**Student:** Two parallel 180° walls bound a thin domain. The polarisation is saturated on both sides of each wall, so why should one wall feel the other?

**Lecturer:** Because each profile reaches saturation exponentially, with a tail that extends to the other wall. Let me state the premises, and then you can attack the steps.

- The polarisation is $P(x)$ along $z$, and the walls are normal to $x$. Then $\nabla\cdot\mathbf P=0$ inside the crystal, and the walls carry no bound charge.
- The end faces normal to $z$ carry short-circuited or voltage-controlled electrodes that compensate their bound charge. The field $E$ along $z$ is uniform and prescribed.
- The energy per wall area is
$$F=\int\left[\frac G2P'^2+\frac b4\left(P^2-P_s^2\right)^2-EP\right]dx,\qquad G,b>0 .$$

For now $E=0$. Define
$$\delta=\frac1{P_s}\sqrt{\frac{2G}{b}},\qquad p=\frac P{P_s},\qquad \xi=\frac x\delta,\qquad g=\frac{GP_s^2}{\delta}.$$
Since $bP_s^4=2GP_s^2/\delta^2$, the energy becomes
$$F=g\int\left[\tfrac12p'^2+\tfrac12(1-p^2)^2\right]d\xi ,$$
where a prime on $p$ means $d/d\xi$.

**Student:** And a single wall?

**Lecturer:** The Euler–Lagrange equation is $p''=2p(p^2-1)$. Multiply by $2p'$ and integrate. With $p'\to0$ at $p\to\pm1$, the result is $p'^2=(1-p^2)^2$. The rising solution centred at the origin is $p=\tanh\xi$, that is, $P=P_s\tanh(x/\delta)$. The two terms of the energy density are equal, so the wall energy is
$$\sigma=g\int(1-p^2)^2d\xi=g\int_{-1}^{1}(1-p^2)\,dp=\frac43\,g .$$

## The energy of a pair

**Student:** For two walls you will now add two tanh profiles. But the sum does not solve the nonlinear equation. And without a field two walls at finite distance are not in equilibrium, so what does "the energy at distance $L$" mean?

**Lecturer:** Both objections are fair, so I define the energy by a constraint. Pin the two zeros of $P$ at distance $L=\ell\delta$ and let the profile satisfy the Euler–Lagrange equation everywhere else. Outside, $p$ runs from $0$ to $-1$ on each side. Those are two halves of isolated walls, with total energy $\sigma$, whatever $L$ is. All dependence on $L$ sits in the inner domain, where $p$ rises from $0$ to a maximum $u<1$ and returns to $0$.

The first integral holds inside too, with a constant set by $p'=0$ at $p=u$:
$$p'^2=(1-p^2)^2-K,\qquad K=(1-u^2)^2 .$$
The width and the inner energy follow:
$$\ell=2\int_0^u\frac{dp}{\sqrt{(1-p^2)^2-K}},$$
$$\frac{F_{\rm in}}g=2\int_0^u\sqrt{(1-p^2)^2-K}\;dp+\frac K2\,\ell .$$
The second formula uses the fact that the energy density, in units of $g$, is $p'^2+K/2$.

**Student:** Does each width belong to one value of $u$?

**Lecturer:** Put $p=u\sin\theta$. Since $(1-p^2)^2-K=(u^2-p^2)(2-u^2-p^2)$,
$$\ell=2\int_0^{\pi/2}\frac{d\theta}{\sqrt{2-u^2-u^2\sin^2\theta}} .$$
The integrand grows with $u$, and the integral diverges as $u\to1$. So each large $\ell$ has one $u$, and $\ell\to\infty$ means $u\to1$.

Now differentiate $F_{\rm in}$. The upper limit contributes nothing, because the square root vanishes there. The derivative of the first term with respect to $K$ is
$$-\int_0^u\frac{dp}{\sqrt{(1-p^2)^2-K}}=-\frac\ell2 .$$
Therefore
$$\frac{dF_{\rm in}}g=-\frac\ell2\,dK+\frac\ell2\,dK+\frac K2\,d\ell=\frac K2\,d\ell .$$
The energy increases with the width, so the walls attract. No superposition was used.

**Student:** That gives a sign, but not a law. I need $K$ as a function of $\ell$.

**Lecturer:** Write $u=1-\varepsilon$ and $q=1-p$, with $\varepsilon\to0$. In the factorised form,
$$(u^2-p^2)(2-u^2-p^2)=(q^2-\varepsilon^2)(2-q)^2\,[1+O(\varepsilon)]$$
uniformly for $\varepsilon\le q\le1$. This holds because $\sqrt{2-u^2}=1+\varepsilon+O(\varepsilon^2)$. Hence
$$\ell=[1+O(\varepsilon)]\int_\varepsilon^1\frac{2\,dq}{(2-q)\sqrt{q^2-\varepsilon^2}} .$$
Split $2/(2-q)=1+q/(2-q)$. The first part gives
$$\int_\varepsilon^1\frac{dq}{\sqrt{q^2-\varepsilon^2}}=\operatorname{arcosh}\frac1\varepsilon=\ln\frac2\varepsilon+o(1).$$
In the second part set $t=\sqrt{q^2-\varepsilon^2}$:
$$\int_0^{\sqrt{1-\varepsilon^2}}\frac{dt}{2-\sqrt{t^2+\varepsilon^2}}\;\to\;\int_0^1\frac{dt}{2-t}=\ln2 .$$
The factor $1+O(\varepsilon)$ changes $\ell$ by $O(\varepsilon\ln(1/\varepsilon))$, which tends to zero. So
$$\ell=\ln\frac4\varepsilon+o(1),\qquad \varepsilon\simeq4e^{-\ell},$$
where $\simeq$ means that the ratio tends to one as $\ell\to\infty$.

**Student:** Then adding the tails would have worked. At the midpoint each wall leaves a deficit $1-\tanh(\ell/2)\simeq2e^{-\ell}$, and two of them make $4e^{-\ell}$.

**Lecturer:** Yes, and now that sum is derived instead of guessed. Since $K=(1-u^2)^2\simeq4\varepsilon^2\simeq64e^{-2\ell}$,
$$\frac{dF_{\rm in}}{d\ell}\simeq32\,g\,e^{-2\ell}.$$
As $\ell\to\infty$, $K\ell\to0$ and $F_{\rm in}\to2g\int_0^1(1-p^2)dp=\sigma$. The total energy thus tends to $2\sigma$. Measure the interaction $U$ from there and integrate inward from infinity:
$$U\simeq-16\,g\,e^{-2\ell}.$$
With $g=3\sigma/4$ this is
$$\boxed{U(L)\simeq-12\,\sigma\,e^{-2L/\delta}},\qquad \frac{dU}{dL}\simeq\frac{24\sigma}{\delta}e^{-2L/\delta}.$$

## What a field does

**Student:** So I apply a field along the polarisation of the thin domain, and it holds the domain open.

**Lecturer:** It balances the attraction. Whether it holds the domain is another question. Widening the domain by $dL$ turns a layer from $-P_s$ to $+P_s$, which changes the field energy by $-2P_sE\,dL$ to first order in $E$. Up to a constant,
$$W(L)=-12\sigma e^{-2L/\delta}-2P_sEL ,$$
and $dW/dL=0$ gives
$$\boxed{2P_sE=\frac{24\sigma}{\delta}e^{-2L/\delta}} .$$
Now take the second derivative:
$$\frac{d^2W}{dL^2}=-\frac{48\sigma}{\delta^2}e^{-2L/\delta}<0 .$$

**Student:** A maximum! Then the domain is not held at all.

**Lecturer:** Not stably, at a prescribed field. If it is slightly narrower than the balance width, its energy falls as it closes. If it is slightly wider, its energy falls as it grows. The boxed field is a threshold: a domain of width $L$ needs at least this field if it is not to gain energy by shrinking.

**Student:** I still distrust the first-order step. The field shifts the saturated polarisation and deforms the walls, and you ignored both.

**Lecturer:** Then let us solve the equation with the field in it. In reduced form,
$$p''=2p(p^2-1)-\eta,\qquad \eta=\frac{E\delta^2}{GP_s} .$$
Far outside let $p\to-s$, with $s<1$. The equation there requires $\eta=2s(1-s^2)$. Multiply by $2p'$, integrate, and fix the constant by $p'=0$ at $p=-s$. The right-hand side then has a double root at $-s$:
$$p'^2=(p+s)^2\left[(s-p)^2-r^2\right],\qquad r^2=2(1-s^2).$$
Set $z=1/(p+s)$. This becomes
$$z'^2=(2sz-1)^2-r^2z^2=\kappa^2z^2-4sz+1,\qquad \kappa^2=6s^2-2 ,$$
and differentiation gives $z''=\kappa^2z-2s$. The even solution that stays finite in $p$ and returns to $-s$ on both sides is $z=(2s+r\cosh\kappa\xi)/\kappa^2$, so
$$p(\xi)=-s+\frac{\kappa^2}{2s+r\cosh\kappa\xi} .$$
Its zeros lie at $\xi=\pm\ell/2$, where $z=1/s$:
$$\cosh\frac{\kappa\ell}2=\frac{4s^2-2}{s\,r} .$$

**Student:** And a weak field means $s\to1$ and $r\to0$.

**Lecturer:** Right. Then $\kappa=2+O(r^2)$, and the last equation gives $e^\ell\simeq4/r$. Since $\eta=s\,r^2$, we get $\eta\simeq16e^{-2\ell}$. Restore the units with $G=3\sigma\delta/(4P_s^2)$:
$$E=\frac{3\sigma}{4P_s\delta}\,\eta\simeq\frac{12\sigma}{P_s\delta}e^{-2L/\delta}.$$
That is the boxed balance. Your shift and deformation do not alter its leading term.

## A side face as a mirror

**Student:** Now put one wall near a free side face. There is no second wall, so there should be no attraction.

**Lecturer:** Let the crystal fill $x>0$, with no separate surface energy in $F$. Varying $P(0)$ then leaves the boundary term $-GP'(0)\,\delta P(0)$, where $\delta P(0)$ is the variation of the surface value. It vanishes for every variation if $P'(0)=0$.

Pin the wall at $x=d$ and continue the profile evenly, $P(-x)=P(x)$. The continued profile is smooth at the face and solves the same equation. It has a second zero at $x=-d$, so it is the pair from before with $L=2d$. The image wall has the opposite sense, and its distance from the real wall is twice the distance to the face.

**Student:** So the energy is $-12\sigma e^{-4d/\delta}$.

**Lecturer:** You have counted the mirror half, which contains no crystal. The real half has half the energy:
$$\boxed{U_{\rm face}(d)=\tfrac12U(2d)\simeq-6\,\sigma\,e^{-4d/\delta}} .$$

**Student:** Then is the force halved as well?

**Lecturer:** Differentiate:
$$\frac{dU_{\rm face}}{dd}\simeq\frac{24\sigma}\delta e^{-4d/\delta} .$$
This equals $dU/dL$ at $L=2d$. The factor one half in the energy is cancelled because moving the wall by $dd$ changes the pair distance by $2\,dd$. The wall is drawn to the face with the full force of its image. The balancing field obeys
$$2P_sE=\frac{24\sigma}\delta e^{-4d/\delta},$$
and it points along the polarisation of the strip between wall and face. This balance is again an energy maximum, since the second derivative of $U_{\rm face}$ is negative and the field term is linear in $d$.

**Student:** A plate has two side faces.

**Lecturer:** With the wall pinned, the regions on its two sides are independent, so their energies add. For a plate of width $w$, the opposite face pulls with $(24\sigma/\delta)e^{-4(w-d)/\delta}$. Relative to the near face that is a factor $e^{-4(w-2d)/\delta}$.

## A wall in a BaTiO₃ nanoplate

**Student:** Give me numbers for a barium titanate plate.

**Lecturer:** Let the polar axis lie along $z$, and let the wall be parallel to a side face whose normal is an $a$ axis. The plate is $w=$ 10 nm wide, and the wall lies 6 lattice constants from the near face. The compiled value $a=$ 3.994 Å (Wikipedia) gives $d=$ 2.40 nm.

For the wall I assume $\delta=$ 1 nm, $\sigma=$ 0.01 J/m² and $P_s=$ 0.25 C/m². The results therefore belong to this model plate.

| Quantity | Value |
|---|---|
| Distance to the image, $2d/\delta$ | 4.79 |
| Interaction energy $U_{\rm face}$ | −4.12 × 10⁻⁶ J/m² |
| Pull towards the near face | 1.65 × 10⁴ Pa |
| Pull of the far face relative to the near one | 9.00 × 10⁻¹⁰ |
| Balancing field from the exponential law | 3.298 × 10⁴ V/m |

**Student:** The exponential law is asymptotic, and your distance is finite. Why should I believe the last line?

**Lecturer:** The far face's relative pull is below one part in a million, so treat the plate as a half-space. Half of the profile in the field, from $\xi=0$ outward, satisfies $p'(0)=0$ and so describes the wall at the face. Solve its width equation for $\ell=2d/\delta$ without the weak-field limit, and insert $\eta=s\,r^2$ in $E=3\sigma\eta/(4P_s\delta)$. The result is 3.304 × 10⁴ V/m, which agrees with the exponential law within one per cent. At this field the pull of the face on the wall is balanced. A weaker field lets the wall lower its energy by moving to the face, and a stronger one by moving away from it.

Each energy curve has a single maximum, which lies closer to the face in a stronger field. Plotted is $U_{\rm face}(d)-2P_sEd$ from the exponential law, with $\delta=$ 1 nm, $\sigma=$ 0.01 J/m² and $P_s=$ 0.25 C/m², for half, one and two times the balancing field of 3.298 × 10⁴ V/m. At the marked wall position the middle curve is at its maximum, while the weak-field curve falls towards the face and the strong-field curve falls away from it.

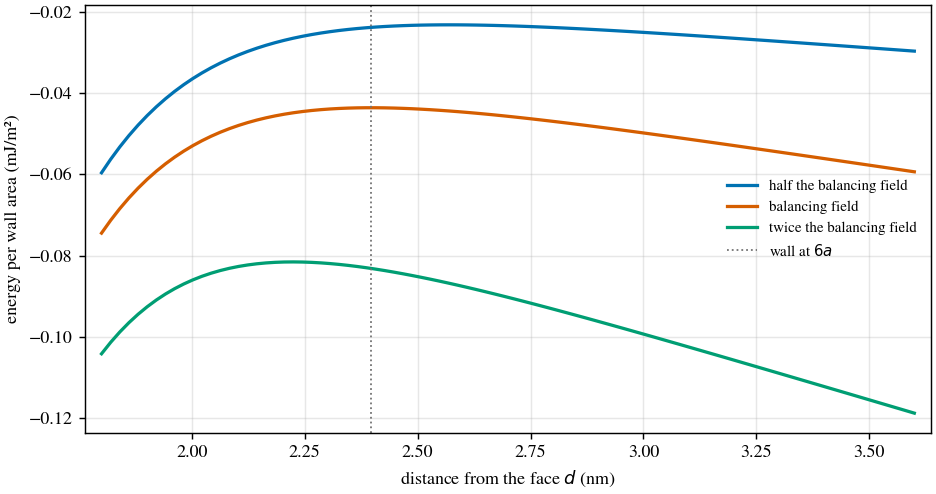

